# Does more selenium mean more active ZnSe in a (Zn,Cd)(Se,Te) film?

## The question I am asking

I have a homogeneous film (Zn,Cd)(Se,Te) in contact with a vapour. Zinc occupies a fraction $x$ of the metal sites, cadmium the rest. Selenium occupies a fraction $y$ of the chalcogen sites, tellurium the rest. My starting film has $x$ = 0.2 and $y$ = 0.6 at 700 K.

I change one thing at a time and ask for the sign and size of the response of the ZnSe activity $a_{\mathrm{ZnSe}}$:

1. The temperature rises to 800 K.
2. The selenium fraction rises to 0.8.
3. The selenium fraction falls to 0.4, and in a second trial to 0.2.
4. The zinc fraction rises to 0.3.
5. The reciprocal energy, defined below, keeps its magnitude and reverses its sign.

The activity matters because it sets the vapour over the film. For

$$\mathrm{ZnSe(film)} \rightleftharpoons \mathrm{Zn(g)} + \tfrac12\,\mathrm{Se_2(g)}$$

with ideal gases and pressures divided by the standard pressure, equilibrium requires

$$p_{\mathrm{Zn}}\,p_{\mathrm{Se_2}}^{1/2} = K(T)\,a_{\mathrm{ZnSe}} .$$

So $a_{\mathrm{ZnSe}}$ is the pressure product over the film divided by that over pure ZnSe at the same temperature. At fixed temperature and fixed $p_{\mathrm{Se_2}}$, the equilibrium zinc pressure is proportional to it.

## Premises and the activity formula

I take both sublattices as full, with ideal mixing on each, and leave out strain and surface energy. The four end members have the crystal structure of the film. Pure ZnSe in that structure, at the temperature and pressure of the film, is the standard state. Per mole of formula units,

$$\begin{aligned}
G_m ={}& xy\,G_{\mathrm{ZnSe}} + x(1-y)\,G_{\mathrm{ZnTe}} + (1-x)y\,G_{\mathrm{CdSe}} + (1-x)(1-y)\,G_{\mathrm{CdTe}}\\
&+ RT\,[x\ln x+(1-x)\ln(1-x)+y\ln y+(1-y)\ln(1-y)] .
\end{aligned}$$

The reciprocal energy is

$$G_{\mathrm{rec}} = G_{\mathrm{ZnTe}}+G_{\mathrm{CdSe}}-G_{\mathrm{ZnSe}}-G_{\mathrm{CdTe}} .$$

With this sign, $G_{\mathrm{rec}}>0$ means that the pure pair ZnSe + CdTe has a lower Gibbs energy than the pure pair ZnTe + CdSe.

Now I add $dN$ moles of ZnSe to a film of $N$ moles. The site fractions move by $dx=(1-x)\,dN/N$ and $dy=(1-y)\,dN/N$. The total Gibbs energy is $N G_m$, so

$$\mu_{\mathrm{ZnSe}} = G_m + (1-x)\frac{\partial G_m}{\partial x} + (1-y)\frac{\partial G_m}{\partial y} .$$

I treat the two parts of $G_m$ separately. In the mixing part, the terms in $x$ combine to $RT\ln x$ and those in $y$ to $RT\ln y$. The end-member part, which I call $f$, is bilinear, with $\partial^2 f/\partial x\,\partial y=-G_{\mathrm{rec}}$. Expanding it from $(x,y)$ to the corner $(1,1)$ terminates after the mixed term:

$$G_{\mathrm{ZnSe}} = f+(1-x)f_x+(1-y)f_y-(1-x)(1-y)\,G_{\mathrm{rec}} .$$

The first three terms on the right are what the chemical potential contains. They therefore equal $G_{\mathrm{ZnSe}}+(1-x)(1-y)G_{\mathrm{rec}}$. Writing $\mu_{\mathrm{ZnSe}}=G_{\mathrm{ZnSe}}+RT\ln a_{\mathrm{ZnSe}}$ gives

$$\boxed{a_{\mathrm{ZnSe}} = xy\,\exp\!\left[\frac{(1-x)(1-y)\,G_{\mathrm{rec}}}{RT}\right]}$$

The exponential is the reciprocal activity coefficient. It differs from one although each sublattice mixes ideally.

For numbers I use an assumed $G_{\mathrm{rec}}$ = 18 kJ/mol, independent of temperature. The sizes below belong to this model film. I abbreviate $g=G_{\mathrm{rec}}/RT$, which is 3.09 at the starting temperature.

## Is the film one phase in the model?

Before I vary the composition I want to know that the solution does not lower its Gibbs energy by splitting. The second derivatives of $G_m$ are $RT/[x(1-x)]$, $RT/[y(1-y)]$ and the mixed one, $-G_{\mathrm{rec}}$. The diagonal ones are positive, so $G_m$ is convex where the determinant is positive:

$$x(1-x)\,y(1-y)\,g^2 < 1 .$$

Each of $x(1-x)$ and $y(1-y)$ is at most $1/4$. Hence $|g|<4$ makes $G_m$ convex over the whole composition square. My $g$ meets this condition at 700 K, and heating lowers it further. Splitting into two solutions described by the same $G_m$ therefore gives no gain at any composition in these notes.

## Reasoning before calculating

**Temperature.** At fixed composition the factor $xy$ stays put. The logarithm of the activity coefficient is positive and proportional to $1/T$. Heating must lower the activity towards $xy$. At the start this logarithm is 0.990, and heating from $T_0$ to $T_1$ removes the fraction $(T_1-T_0)/T_1$ of it. I expect a drop in $\ln a_{\mathrm{ZnSe}}$ of that fraction times 0.990.

**More selenium.** My first impulse is to say that more selenium means more ZnSe and a higher activity. That impulse uses the factor $y$ alone. The other contribution comes from the metal sites. Replacing Cd by Zn costs the end-member energy $f_x$, and this cost changes by $-G_{\mathrm{rec}}$ per unit of $y$. With $G_{\mathrm{rec}}>0$, selenium makes the film a more favourable host for zinc, which pulls the chemical potential of ZnSe down.

The weight of this effect follows from the derivative of the end-member part of $\mu_{\mathrm{ZnSe}}$:

$$\frac{\partial}{\partial y}\left[f+(1-x)f_x+(1-y)f_y\right] = f_y-(1-x)G_{\mathrm{rec}}-f_y = -(1-x)G_{\mathrm{rec}} .$$

Here I used that $f_y$ does not depend on $y$. Together with the ideal part,

$$\left(\frac{\partial\ln a_{\mathrm{ZnSe}}}{\partial y}\right)_{x,T} = \frac1y-(1-x)\,g .$$

The film is rich in cadmium, so the weight $1-x$ is large enough to matter. At the start the first term is 1.67 and the second is 2.47. The second wins. I predict that adding selenium *lowers* the activity of ZnSe.

**Less selenium.** The same slope says that a small removal of selenium raises the activity. But $1/y$ grows as $y$ falls, so the rise must end. The slope vanishes at

$$y^\ast = \frac{1}{(1-x)\,g} ,$$

which is 0.404 here. The second derivative is $-1/y^2$, so this is a maximum. The first trial value, 0.4, lies a little beyond it; the second, 0.2, lies well down the far side. I predict a modest gain for the first trial and need the calculation to tell me whether the second ends above or below the start.

**More zinc.** Exchanging the roles of the sublattices gives

$$\left(\frac{\partial\ln a_{\mathrm{ZnSe}}}{\partial x}\right)_{y,T} = \frac1x-(1-y)\,g .$$

Zinc is the minority metal, so $1/x$ = 5 is large, while the second term is 1.24. The activity must rise. It must rise less than in proportion to $x$, because the activity coefficient falls as cadmium is removed.

Could the slope in $x$ be negative at the same composition as the slope in $y$? That would need $(1-x)y\,g>1$ and $x(1-y)\,g>1$ together. Their product would give $x(1-x)y(1-y)g^2>1$, against the convexity condition. In a film that satisfies that condition, at most one of the two additions can lower the activity.

**Reversed reciprocal energy.** The exponent changes sign and the activity coefficient becomes its own inverse. The activity drops from above $xy$ to below it, by the square of the original coefficient. The slope in $y$ then has two positive terms, so the surprise about selenium disappears.

## Calculation

The starting activity is 0.323, compared with $xy$ = 0.120. I now put in finite steps. For the temperature,

$$\ln\frac{a'}{a} = (1-x)(1-y)\frac{G_{\mathrm{rec}}}{R}\left(\frac1{T_1}-\frac1{T_0}\right) .$$

For a selenium step from $y$ to $y'$,

$$\ln\frac{a'}{a} = \ln\frac{y'}{y}-(1-x)(y'-y)\,g ,$$

and for a zinc step from $x$ to $x'$,

$$\ln\frac{a'}{a} = \ln\frac{x'}{x}-(1-y)(x'-x)\,g .$$

The tangent column below is the initial slope times the step. The next column uses the full formulas.

| Change from the starting film | Tangent estimate of $\ln(a'/a)$ | Full $\ln(a'/a)$ | New activity $a'$ |
|---|---|---|---|
| $T$ to 800 K | −0.141 | −0.124 | 0.285 |
| $y$ to 0.8 | −0.162 | −0.207 | 0.262 |
| $y$ to 0.4 | 0.162 | 0.0894 | 0.353 |
| $y$ to 0.2 | 0.323 | −0.109 | 0.290 |
| $x$ to 0.3 | 0.376 | 0.282 | 0.428 |
| $G_{\mathrm{rec}}$ to $-G_{\mathrm{rec}}$ | −1.98 | −1.98 | 0.0446 |

I go through the rows against my predictions.

**Temperature.** The activity falls by 11.6 percent. The tangent overstates the drop, because $1/T$ flattens as $T$ rises. This row does not say that the pressure product over the film falls by that percentage: $K(T)$ changes too. What falls is the product relative to pure ZnSe at the same temperature.

**More selenium.** The activity falls by 18.7 percent although the selenium fraction has grown by 33.3 percent. At fixed temperature and fixed $p_{\mathrm{Se_2}}$, the equilibrium zinc pressure falls by the same percentage as the activity. The full drop is larger than the tangent estimate because $\ln a_{\mathrm{ZnSe}}$ is concave in $y$.

**Less selenium.** The first trial raises the activity by 9.35 percent. The second leaves it 10.3 percent *below* the start. The tangent gives the wrong sign there, since it knows nothing of the maximum at $y^\ast$. For a step across a maximum I have to use the full formula.

**More zinc.** The activity is multiplied by 1.33, while the zinc fraction is multiplied by 1.50. The sign and the less-than-proportional size are both as predicted.

**Reversed reciprocal energy.** The activity falls to 0.138 of its starting value. Here the tangent and the full result agree, because $\ln a_{\mathrm{ZnSe}}$ is linear in $G_{\mathrm{rec}}$. If I repeat the selenium step to 0.8 with the reversed energy, the activity is multiplied by 2.19. One sign in one parameter turns a fall into a rise.

The plot below shows $a_{\mathrm{ZnSe}}$ against the selenium fraction at fixed $x$ = 0.2 and $T$ = 700 K, for the assumed reciprocal energy, for none, and for the reversed sign. With the assumed value the activity passes through a maximum at $y^\ast$, and the starting film lies on the falling side. The other two curves rise all the way, and all three meet at $y=1$, where the exponent vanishes.

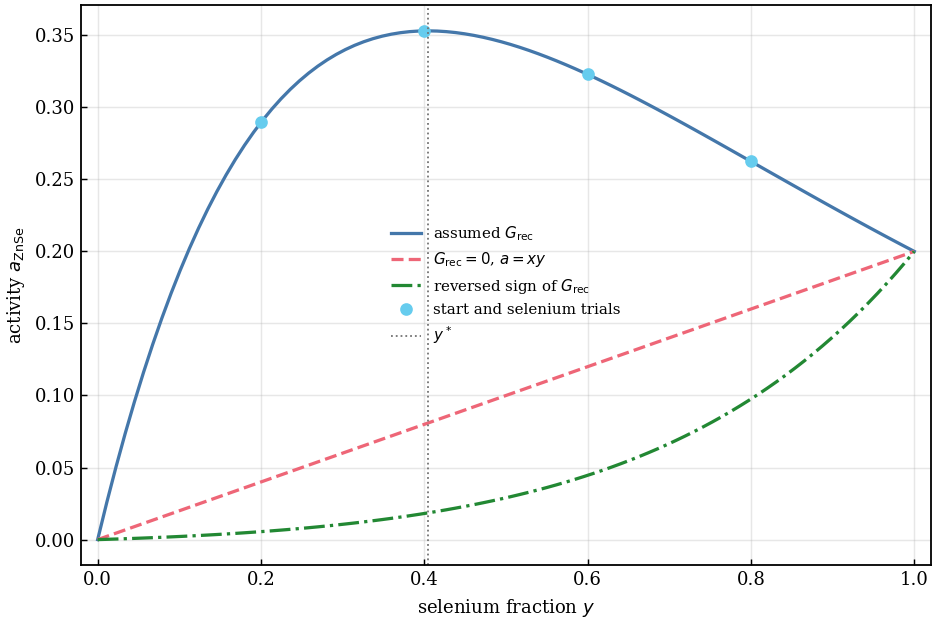

## Where does the selenium show up?

The fall of the ZnSe activity on adding selenium still bothers me, so I check the other selenide. Adding CdSe moves the fractions by $dx=-x\,dN/N$ and $dy=(1-y)\,dN/N$. The same steps as before give

$$a_{\mathrm{CdSe}} = (1-x)y\,\exp\!\left[-\frac{x(1-y)\,G_{\mathrm{rec}}}{RT}\right] .$$

Both the factor $y$ and the exponential grow with $y$ when $G_{\mathrm{rec}}>0$. For the step to 0.8, the CdSe activity is multiplied by 1.51. The added selenium does raise a selenide activity, that of CdSe.

The metal vapour gives a cleaner statement. I divide the equilibrium condition for ZnSe by the corresponding one for CdSe. The selenium pressure cancels:

$$\frac{p_{\mathrm{Zn}}}{p_{\mathrm{Cd}}} = \frac{K_{\mathrm{ZnSe}}}{K_{\mathrm{CdSe}}}\;\frac{x}{1-x}\;\exp\!\left[(1-y)\,g\right] .$$

At fixed $T$ and $x$, the selenium step multiplies this ratio by $\exp[-(y'-y)g]$, which is 0.539. The equilibrium vapour becomes poorer in zinc relative to cadmium, with no need to hold $p_{\mathrm{Se_2}}$ fixed. This is the exchange argument from the metal sites again: selenium makes zinc cheaper to keep in the film.

## When would my first impulse have been right?

The initial response to selenium is positive when $(1-x)y\,g<1$. I can reach that side by removing selenium, by replacing cadmium with zinc, or by heating. For the starting composition, the slope changes sign at

$$T^\ast = \frac{(1-x)\,y\,G_{\mathrm{rec}}}{R} ,$$

which is 1040 K for the assumed reciprocal energy. This temperature concerns a small selenium step. A finite step needs the full difference formula, because the slope changes along the way.

So my answer has a condition attached. In this cadmium-rich model film at 700 K, more selenium means less active ZnSe, and the test to make first is whether $(1-x)y\,G_{\mathrm{rec}}$ exceeds $RT$.